# Ivantsov's dendrite when solid and melt differ in density

## Question

I model a germanium dendrite that grows into its pure melt at an undercooling of 250 K. The tip is a paraboloid of tip radius $R$ advancing at steady speed $V$, and I use the Ivantsov relation

$$
\frac{c\,\Delta T}{L}=P\,e^{P}E_1(P),\qquad P=\frac{VR}{2D},\qquad E_1(P)=\int_1^\infty \frac{e^{-P\eta}}{\eta}\,d\eta .
$$

Here $c$ is the specific heat of the melt and $L$ the latent heat, both per unit mass, and $D$ is the thermal diffusivity of the melt. The derivation gives solid and melt the same density. My model has an assumed density ratio $\rho_s/\rho_l$ of 0.95. Its other parameters are assumed too: $c$ = 400 J/(kg K), $L$ = 5 × 10⁵ J/kg and $D$ = 20 mm²/s.

Where does the equal-density assumption enter, what is the first correction without it, and how large is it here? Does heat flow still fix only the product $VR$?

## Answer

The assumption enters twice: in the mass balance at the interface, where it keeps the melt at rest, and in the heat balance, where it sets the latent heat released per volume. With $\beta=1-\rho_s/\rho_l$, the relation becomes

$$
\frac{c\,\Delta T}{L}=(1-\beta)\,P\,e^{P}\int_1^\infty \eta^{\beta P-1}e^{-P\eta}\,d\eta .
$$

In your model the first-order correction raises $VR$ by 7.3 percent at fixed undercooling. Heat flow still fixes only $VR$, because $V$ and $R$ enter through $P$ alone.

### Premises that stay

- The whole interface has one temperature $T_i$, and so has the solid. No heat is conducted through the solid.
- The melt has constant density $\rho_l$, specific heat $c$, conductivity $k$ and viscosity, with $D=k/(\rho_l c)$. Gravity is absorbed into the pressure.
- Far ahead the melt is at rest at $T_\infty$, and $\Delta T=T_i-T_\infty$.
- Viscous heating, pressure work and kinetic energy are left out of the heat balance.

### Coordinates

Put the origin at the focus of the paraboloid, moving with the tip, and let $z$ point in the growth direction. With $d=\sqrt{x^2+y^2+z^2}$, define

$$
\eta=\frac{d+z}{R}.
$$

The surface $\eta=1$ is $z=R/2-(x^2+y^2)/(2R)$, a paraboloid of tip radius $R$. The melt fills $\eta>1$. Differentiation gives

$$
|\nabla\eta|^2=\frac{2\eta}{Rd},\qquad \nabla^2\eta=\frac{2}{Rd},\qquad \frac{\partial\eta}{\partial z}=\frac{\eta}{d}.
$$

All three contain the same factor $1/d$. It cancels below, so flow potential and temperature can depend on $\eta$ alone.

### First entry: the mass balance

Let $\mathbf u$ be the melt velocity in the laboratory frame, where the solid is at rest. Let $\mathbf n$ be the unit normal pointing into the melt, and $V_n=Vn_z$ the normal speed of the interface. Mass conservation across the interface requires

$$
\rho_sV_n=\rho_l(V_n-u_n)\quad\Longrightarrow\quad u_n=\beta V_n .
$$

For equal densities $u_n=0$, and a melt at rest satisfies every flow condition. For $\beta>0$ the solid takes up more volume than the melt it replaces, and the interface pushes melt outward.

Try a potential flow $\mathbf u=\nabla\phi(\eta)$. Incompressibility gives

$$
\nabla^2\phi=\frac{2}{Rd}\left(\eta\phi''+\phi'\right)=0
\quad\Longrightarrow\quad \phi=A\ln\eta .
$$

The normal is $\mathbf n=\nabla\eta/|\nabla\eta|$. Multiplying $u_n=\beta V_n$ by $|\nabla\eta|$ at $\eta=1$ yields

$$
A\,\frac{2}{Rd}=\beta V\,\frac1d
\quad\Longrightarrow\quad A=\frac{\beta VR}{2}=\beta PD .
$$

One constant $A$ therefore meets the mass balance at every point of the surface.

This flow also satisfies the viscous equations:

- Its velocity is parallel to $\nabla\eta$, so the tangential velocity vanishes on the interface and there is no slip against the solid.
- It is irrotational and free of divergence, so $\nabla^2\mathbf u=0$ and the viscous force vanishes. In the moving frame the velocity is $\mathbf w=\mathbf u-V\hat{\mathbf z}$, and the pressure follows from $p+\rho_l|\mathbf w|^2/2=\text{const}$.
- Its speed is $A\sqrt{2/(Rd\eta)}$, which tends to zero far away in the melt.

### Heat transport with this flow

In the moving frame the steady heat equation is

$$
(\mathbf u-V\hat{\mathbf z})\cdot\nabla T=D\nabla^2T .
$$

For $T=T(\eta)$ the three geometric identities turn it into

$$
\left(\frac{2A}{Rd}-\frac{V\eta}{d}\right)T'
=\frac{2D}{Rd}\left(\eta T''+T'\right).
$$

Multiply by $Rd/(2D)$ and insert $A=\beta PD$:

$$
\eta T''+(1-\beta P+P\eta)\,T'=0
\quad\Longrightarrow\quad
T'=-B\,\eta^{\beta P-1}e^{-P\eta}.
$$

The flow has changed one exponent. For $\beta>0$ the gradient falls off more slowly with $\eta$, so a given gradient at the interface belongs to a larger total temperature drop.

### Second entry: the heat balance

The mass that freezes per area and time is $\rho_sV_n$. Its latent heat leaves through the melt:

$$
\rho_sLV_n=-k\,\mathbf n\cdot\nabla T .
$$

Multiplying by $|\nabla\eta|$ at $\eta=1$ gives

$$
\rho_sL\,\frac{V}{d}=kB\,e^{-P}\,\frac{2}{Rd}
\quad\Longrightarrow\quad
B=\frac{\rho_sLVR}{2k}\,e^{P}=(1-\beta)\frac{L}{c}\,P\,e^{P}.
$$

The factor $1-\beta$ arises because the latent heat comes with the density of the solid, while $D$ contains the density of the melt. Integrating $-T'$ from $\eta=1$ to infinity gives $\Delta T$, and hence the relation stated at the start. For $\beta=0$ the integral is $E_1(P)$ and Ivantsov's relation returns.

### The first correction

Write

$$
I(P)=P\,e^{P}E_1(P),\qquad
J(P)=\int_1^\infty\frac{\ln\eta}{\eta}\,e^{-P\eta}\,d\eta .
$$

Since $\eta^{\beta P}=1+\beta P\ln\eta+O(\beta^2)$, the relation to first order in $\beta$ is

$$
\frac{c\,\Delta T}{L}=I(P)+\beta\left[P^2e^{P}J(P)-I(P)\right].
$$

Let $P_0$ be the equal-density solution, $I(P_0)=c\,\Delta T/L$. Set $P=P_0+\beta P_1$ and hold the undercooling fixed. The terms of order $\beta$ must cancel:

$$
P_1=\frac{I(P_0)-P_0^2e^{P_0}J(P_0)}{I'(P_0)},\qquad
I'(P)=\left(1+\frac1P\right)I(P)-1 .
$$

The first term in the numerator is the latent-heat part, and the second is the flow part. They have opposite signs, and their sum has a definite sign:

1. Substituting $\eta=1+t/P$ gives $I(P)=\int_0^\infty e^{-t}\,P/(P+t)\,dt$. The integrand grows with $P$ for every $t>0$, so $I'>0$.
2. Integration by parts gives
$$
PJ(P)=\int_1^\infty\frac{1-\ln\eta}{\eta^2}\,e^{-P\eta}\,d\eta<\int_1^\infty\frac{e^{-P\eta}}{\eta}\,d\eta=E_1(P),
$$
so $P^2e^PJ<I$ and the numerator is positive.

Thus, to first order, a solid less dense than its melt grows with a larger $VR$ at the same $\Delta T$, and a denser solid with a smaller one.

### Size in your model

The dimensionless undercooling $c\,\Delta T/L$ is 0.200. The equal-density relation then gives $P_0$ = 0.0988, or $VR$ = 3.95 mm²/s. With $\beta$ = 0.050 the changes relative to $P_0$ are:

| Contribution | Change of $VR$ in percent |
|---|---|
| Latent-heat part, first order | 8.27 |
| Flow part, first order | −0.995 |
| Sum, first order | 7.27 |
| Root of the full relation | 7.76 |

The full relation gives $P$ = 0.106 and $VR$ = 4.26 mm²/s.

The relative change of $VR$ exceeds $\beta$ itself. The reason lies in the latent-heat part, which equals $\beta I/(P_0I')$ relative to $P_0$. The ratio $I/P=\int_0^\infty e^{-t}/(P+t)\,dt$ decreases with $P$, so $I'<I/P$ and this part is larger than $\beta$. In your model the flow part takes back less than the excess.

The full relation curves upward away from the first-order line on both sides of equal densities, so the first-order result understates the rise of $VR$ for a less dense solid and overstates its fall for a denser one. Plotted is the change of $VR$ relative to its equal-density value against $\rho_s/\rho_l$, with $c\,\Delta T/L$ held at 0.200. At your ratio of 0.95 the two curves are still close together.

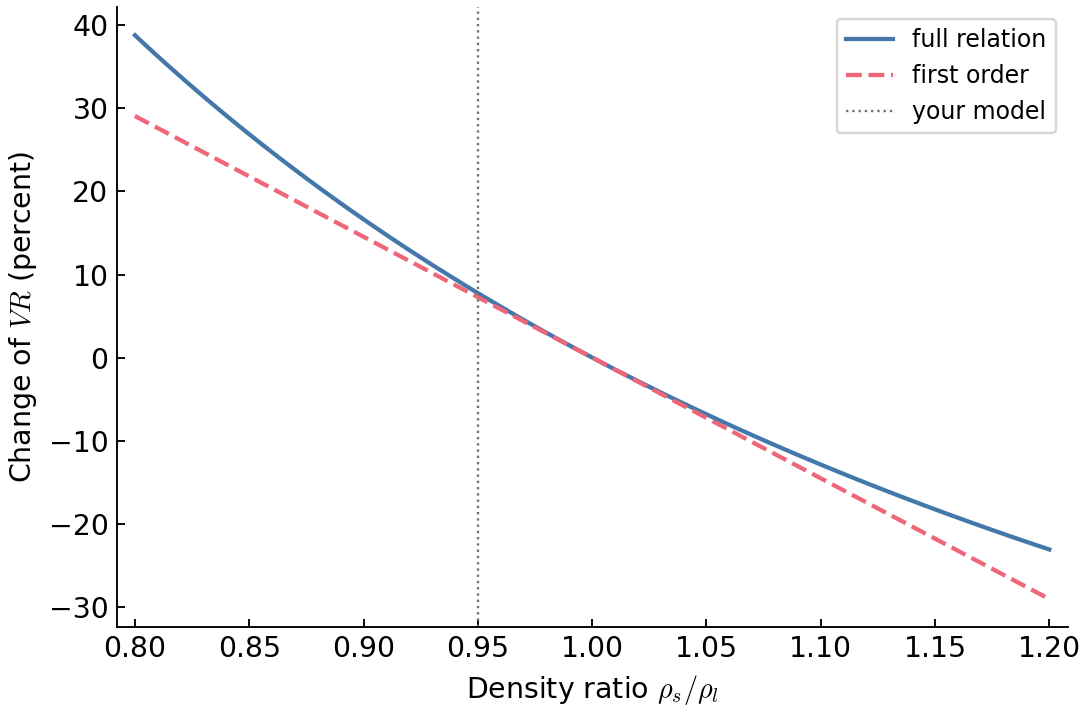

The correction can also be read at fixed $VR$. Holding $P=P_0$, the required undercooling changes to first order by

$$
\delta(\Delta T)=-\beta\,\Delta T\left[1-\frac{P_0J(P_0)}{E_1(P_0)}\right],
$$

which is −11.0 K in your model.

### A convention that changes the sign

Suppose you put volumetric quantities into the Ivantsov relation, with the melt's heat capacity $\rho_lc$ and the solid's latent heat $\rho_sL$. The left side is then

$$
\frac{\rho_lc\,\Delta T}{\rho_sL}=\frac{1}{1-\beta}\,\frac{c\,\Delta T}{L}.
$$

This already contains the latent-heat part. What remains is the flow part, $-\beta P^2e^{P}J/I'$, which lowers $P$ for $\beta>0$. Both routes lead to the same full relation; they differ in the equal-density value from which the correction is counted.

### What remains of the result

The density change leaves the paraboloid, the isothermal interface and the steady speed compatible with one another. It alters the function that links $c\,\Delta T/L$ to $P$. At given $\beta$ and $\Delta T$ that function still supplies one number, $P=VR/(2D)$, so separate values of $V$ and $R$ require a further condition. The percentages above belong to your assumed parameters, not to measured germanium.